The Anderson tower and the singular thermodynamic limit

1. The Lieb–Mattis model and its tower

Take N spins of size s, with N even and N ≥ 4, divided equally between sublattices A and B. Spin operators are in units of ħ. S_A and S_B are the total spins of the sublattices and S = S_A + S_B; the same letters denote their quantum numbers. Every spin of A couples with equal strength to every spin of B:

H = H₀ − hM,  H₀ = (2J/N) S_A·S_B,  M = S_A^z − S_B^z.  (1)

The exchange J > 0 and the staggered field h ≥ 0 are energies. The order parameter m = ⟨M⟩/(Ns) equals 1 in the Néel state, where each A spin has projection s and each B spin −s.

With ε = J/N, the levels of H₀ are ε[S(S+1) − S_A(S_A+1) − S_B(S_B+1)]. For S_A ≥ S_B the lowest has S = S_A − S_B and energy −2εS_B(S_A+1), which is least when both sublattice spins take their maximum j = Ns/2. Each sublattice has one multiplet of spin j, so the ground state is a nondegenerate singlet of energy E₀ = −2εj(j+1). Measured from E₀, the levels with S_A = S_B = j are

E(S) = (J/N) S(S+1),  S = 0, 1, …, Ns.  (2)

They form the Anderson tower. Each sublattice also has N/2 − 1 multiplets of spin j − 1, and using one of them raises the level of given S by 2jε = Js. The spectrum thus has two scales: the tower gap 2ε, which closes as 1/N, and Js, which is independent of N. About √(Ns) tower levels lie below Js.

2. Dimensionless variables

H commutes with S_A², S_B² and S^z. We hold S_A = S_B = j and write q for the eigenvalue of S^z. In Sections 3 to 6 we take the lowest state with q = 0, the sector containing both the singlet and the Néel state, and call its energy E₀ + E.

Put D = Ns + 1. With suitable phases, the Clebsch–Gordan coefficients give the nonzero elements of M as

⟨S,q|M|S−1,q⟩ = [(S² − q²)(D² − S²)/(4S² − 1)]^(1/2)  (3)

and their transposes. Write f_S for the element with q = 0. The singlet has ⟨M⟩ = 0 but ⟨M²⟩ = f₁² = Ns(Ns+2)/3: its staggered moment is extensive and has no preferred direction.

Dividing H − E₀ by Js gives S(S+1)/(Ns) − hM/(Js), so m depends on two pure numbers, Ns and h/(Js). Comparing the field with each scale of the spectrum defines

b = h/(Js),  λ = hD/ε = b·Ns(Ns+1).  (4)

The conditions λ = 1 and b = 1 define two crossover fields,

h₁ = ε/D ≈ J/(N²s),  h₂ = Js.  (5)

For S ≪ D, Eq. (3) becomes

f_S = D [S/√(4S² − 1)] [1 − S²/(2D²) + …].  (6)

The first bracket is the matrix element of cos θ between spherical harmonics of degrees S and S − 1, and the same correspondence holds for q ≠ 0. The limit N → ∞ at fixed λ is therefore a rigid rotor,

(H − E₀)/ε → L² − λ cos θ,  M/D → cos θ,  (7)

where L² has eigenvalues S(S+1) and θ is the polar angle of the staggered moment. With η(λ) = E/ε, the Hellmann–Feynman theorem gives, at finite N and in the limit,

⟨M⟩/D = −η′(λ),  ⟨S(S+1)⟩ = η − λη′(λ).  (8)

3. Weak field: λ ≪ 1

A rotation by π about the x axis reverses M and leaves H₀ unchanged, so E is even in h. The field links the singlet to S = 1, at energy 2ε, and that level to S = 2, at 6ε. Fourth-order perturbation theory gives

E = −h²f₁²/(2ε) + (h⁴/ε³)(f₁⁴/8 − f₁²f₂²/24) + O(h⁶).  (9)

The staggered susceptibility at h = 0 is ∂⟨M⟩/∂h = f₁²/ε ≈ N³s²/(3J), so the susceptibility per spin diverges as N². In the rotor limit f₁² → D²/3 and f₂² → 4D²/15, and

η = −(λ²/6)(1 − 11λ²/180) + O(λ⁶),  (10)

⟨M⟩/D = λ/3 − 11λ³/270 + …,  ⟨S(S+1)⟩ = λ²/6 − 11λ⁴/360 + ….  (11)

The expansion parameter is λ ≈ hN²s/J. The range of fields in which the state stays close to the singlet therefore shrinks as 1/N².

4. Intermediate field: λ ≫ 1 and b ≪ 1

For large λ the rotor is confined near θ = 0. Put u = 1 − cos θ and κ = √(λ/2), and take the trial function ψ = exp(−κu). On functions of u, L² = −(d/du) u(2 − u) (d/du), and differentiation gives

(L² − λ cos θ)ψ = (−λ + 2κ + V)ψ,  V = κ²u² − 2κu.  (12)

With the weight exp(−2κu) du, the moments are ⟨uⁿ⟩ = n!/(2κ)ⁿ up to terms exponentially small in κ. Hence V has mean −1/2 and variance 1/4. Near the pole the rotor is a two-dimensional oscillator with potential λθ²/2, whose level spacing is of order κ. By Temple's inequality, the ground energy lies below the trial energy by at most the variance divided by the distance to the next level, which is O(1/κ). Thus

η = −λ + √(2λ) − 1/2 + O(λ^(−1/2)),  (13)

⟨M⟩/D = 1 − 1/√(2λ) + …,  ⟨S(S+1)⟩ = √(λ/2) − 1/2 + ….  (14)

The ordered state is a superposition of tower levels with root-mean-square spin

S_rms ≈ (λ/2)^(1/4) ≈ [hN²s/(2J)]^(1/4).  (15)

At fixed h this grows as √N, while the tower extends to Ns. A vanishing fraction of the tower suffices to orient the moment.

With cos θ near 1, the second bracket of Eq. (6) adds about λS²/(2D²) ≈ bS²/2 to the kinetic term S² of the rotor. This is why Eqs. (13) to (15) require b ≪ 1.

5. Fields of the order of the exchange and above

For N → ∞ at fixed b, expand about the Néel state, whose energy is E₀ + Js − hNs. Introduce Holstein–Primakoff bosons c_A and c_B, with number operators n_A and n_B, through S_A^z = j − n_A, S_B^z = −j + n_B, S_A⁺ ≈ √(2j) c_A and S_B⁻ ≈ √(2j) c_B. For n_A, n_B ≪ j,

H = E₀ + Js − hNs + (Js + h)(n_A + n_B) + Js(c_A c_B + c_A† c_B†).  (16)

A Bogoliubov transformation gives two modes of energy Ω = √[(Js + h)² − (Js)²] and shifts the ground energy by Ω − Js − h. Therefore

E = −hD + Js√[b(b + 2)],  ⟨M⟩ = D − (1 + b)/√[b(b + 2)].  (17)

The two ends of this result are

⟨M⟩ ≈ D − (1 + 3b/4)/√(2b) for b ≪ 1,
⟨M⟩ ≈ Ns − 1/(2b²) for b ≫ 1.  (18)

The mean boson number is Ns − ⟨M⟩, so for small b the premise of the expansion reads b(Ns)² ≫ 1, that is, λ ≫ 1.

In the window 1 ≪ λ ≪ (Ns)² both descriptions apply. The rotor gives D − ⟨M⟩ = D/√(2λ) = √[D/(Ns)]/√(2b), which matches the leading term of Eq. (18) as Ns → ∞. The two crossovers have different meanings: near h₁ the moment acquires a direction, and by h₂ the remaining spin deviation Ns − ⟨M⟩ has fallen below one.

6. The order of the limits

A variational bound settles the limit without any expansion. Since ⟨H₀⟩ ≥ E₀, and the lowest state lies no higher than the Néel state,

E₀ − h⟨M⟩ ≤ ⟨H⟩ ≤ E₀ + Js − hNs.

For h > 0 this gives

1 − J/(Nh) ≤ m ≤ 1.  (19)

At fixed h > 0, therefore, m → 1 as N → ∞. At fixed N, Eq. (9) gives m → 0 as h → 0. The limits do not commute:

lim(h→0⁺) lim(N→∞) m = 1,  lim(N→∞) lim(h→0⁺) m = 0.  (20)

The first order breaks the rotation symmetry and leaves full Néel order; the second preserves the symmetry. For joint limits, note that E is concave in h, so m is nondecreasing in h. Along a path h ∝ N^(−p) we have λ ∝ N^(2−p), and Eqs. (11) and (14) give m → 0 for p > 2 and m → 1 for p < 2. For p = 2 the limit is the rotor function −η′(λ).

The ordered states also separate into superselection sectors. Two Néel states whose axes differ by an angle γ, with 0 < γ ≤ π, have an overlap of modulus [cos(γ/2)]^(2s) per spin. An operator O acting on k spins has a matrix element between them of modulus at most ‖O‖ [cos(γ/2)]^(2s(N−k)). This vanishes as N → ∞ at fixed k, so no such operator detects their relative phase in the limit. For small γ the total overlap is exp(−Nsγ²/4), which defines an angular resolution γ₀ = 2/√(Ns).

At finite N and h = 0 the Néel state is not stationary. H₀ couples it, with matrix element Js, to one other state, in which M is lower by 2. That state has probability (Jst/ħ)² after a short time t, so

m(t) = 1 − (t/t_d)² + O(t⁴),  t_d = ħ√(Ns/2)/(Js).  (21)

The time scale of the initial decay grows as √N.

7. Temperature

Let all q be populated at temperature T, keep S_A = S_B = j, and put τ = k_BT/ε. The rotor description requires τ ≪ D². At h = 0 the sectors with one sublattice spin lowered to j − 1 have a Boltzmann weight, relative to the tower, below (N − 2)exp(−Js/k_BT), and we require this to be small.

Define w_S = exp[−S(S+1)/τ] and Z = Σ(2S+1)w_S. The squared elements of cos θ between the levels S − 1 and S are (S² − q²)/(4S² − 1), and their sum over q is S/3. These levels differ in energy by 2S in units of ε. To first order in λ, linear response gives

⟨cos θ⟩ = (2λ/Z) Σ_(S≥1) (S/3)(w_(S−1) − w_S)/(2S) = λ/(3Z),  (22)

because the sum telescopes and w₀ = 1. For small τ, Z ≈ 1 + 3exp(−2/τ). For large τ, the Euler–Maclaurin formula gives Z = τ + 1/3 + O(1/τ). Hence

⟨cos θ⟩ ≈ (λ/3)[1 − 3exp(−2/τ)] for τ ≪ 1,
⟨cos θ⟩ ≈ [λ/(3τ)][1 − 1/(3τ)] for τ ≫ 1.  (23)

The quantum response turns into a Curie law near T = ε/k_B. Equation (22) is the zero-temperature linear law with λ replaced by λ/Z, so the crossover field becomes h_T = Zh₁. For τ ≫ 1 it approaches k_BT/D, which is independent of J and scales as 1/N within the premises above.

8. Numbers for a NiO particle

Consider a sphere of diameter d = 5 nm. The compiled values used are the cubic lattice constant of rock-salt NiO, a = 4.171 Å (Liu 2019), and its Néel temperature, T_N = 523 K (Fischer 2009). Four Ni sites per cubic cell give N = 2πd³/(3a³), or N = 3608 to the nearest even integer.

We assume that Eq. (1) describes the particle, with equal sublattices, an assumed spin s = 1 and an assumed factor g = 2. Fields are quoted as the staggered induction B_st = h/(gμ_B). In mean-field theory each spin feels J times the mean spin per site of the other sublattice, and Curie's law gives the ordering temperature Js(s+1)/(3k_B). We assume that this equals T_N, which gives J = 67.6 meV. The results below belong to this model.

The tower gap is 2ε = 0.0375 meV, equivalent to 0.435 K, and the levels up to S = 59 lie below Js. The lower crossover is h₁ = 5.19 × 10⁻⁹ eV, or B_st = 0.0448 mT. The upper one is h₂ = 67.6 meV, or B_st = 584 T. Their ratio is Ns(Ns+1) = 1.30 × 10⁷.

The table gives results from diagonalising H with the elements (3), keeping the lowest 40 levels with q = 0. The limiting forms are Eq. (11) in the first two rows and Eq. (14) in the others.

λ | B_st (mT) | ⟨M⟩/D | limiting form | ⟨S(S+1)⟩ | limiting form
0.1 | 0.00448 | 0.0333 | 0.0333 | 0.00166 | 0.00166
1 | 0.0448 | 0.299 | 0.293 | 0.142 | 0.136
10 | 0.448 | 0.775 | 0.776 | 1.71 | 1.74
100 | 4.48 | 0.929 | 0.929 | 6.56 | 6.57
10000 | 448 | 0.993 | 0.993 | 70.2 | 70.2

At λ = 1 the strong-confinement form (14) gives ⟨M⟩/D = 0.293. For ⟨M⟩/D, both expansions lie within 3 percent of the diagonalisation there. In the last row the order is within 1 percent of saturation with S_rms = 8.38, in a tower that extends to S = 3608. At h₂, Eq. (17) leaves a spin deviation Ns − ⟨M⟩ = 0.155 for the whole particle.

The plot below shows ⟨M⟩/D against λ from the diagonalisation for N = 3608 and s = 1 at T = 0, together with the linear term of Eq. (11) and the strong-confinement form (14), each cut off where it leaves the range from 0 to 1. The moment first grows as λ/3, crosses over near λ = 1, or B_st = 0.0448 mT, and then approaches saturation slowly, with a deficit 1/√(2λ).

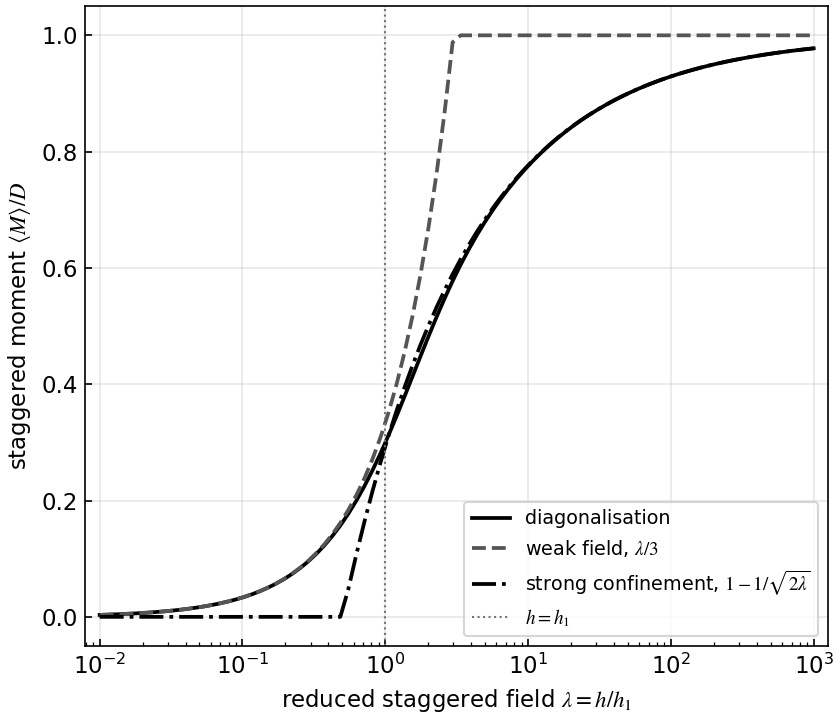

The angular resolution is γ₀ = 1.91 degrees, and the initial decay time of the Néel state is t_d = 0.414 ps.

At T = 10 K we have τ = 46.0, and the weight of the sectors with one lowered sublattice spin is below 3.07 × 10⁻³¹, so the premises of Section 7 hold. Then Z = 46.3, and the crossover moves up to B_st = 2.08 mT.

Since N ∝ d³, the gap scales as d⁻³, h₁ as d⁻⁶ and t_d as d^(3/2). At T = 0 and fixed field, λ = 1 is reached at N ≈ √[J/(hs)]. For B_st = 1 mT this is N ≈ 764, a diameter of 2.98 nm. Particles well below that diameter stay close to the singlet, and particles well above it are Néel ordered along the field.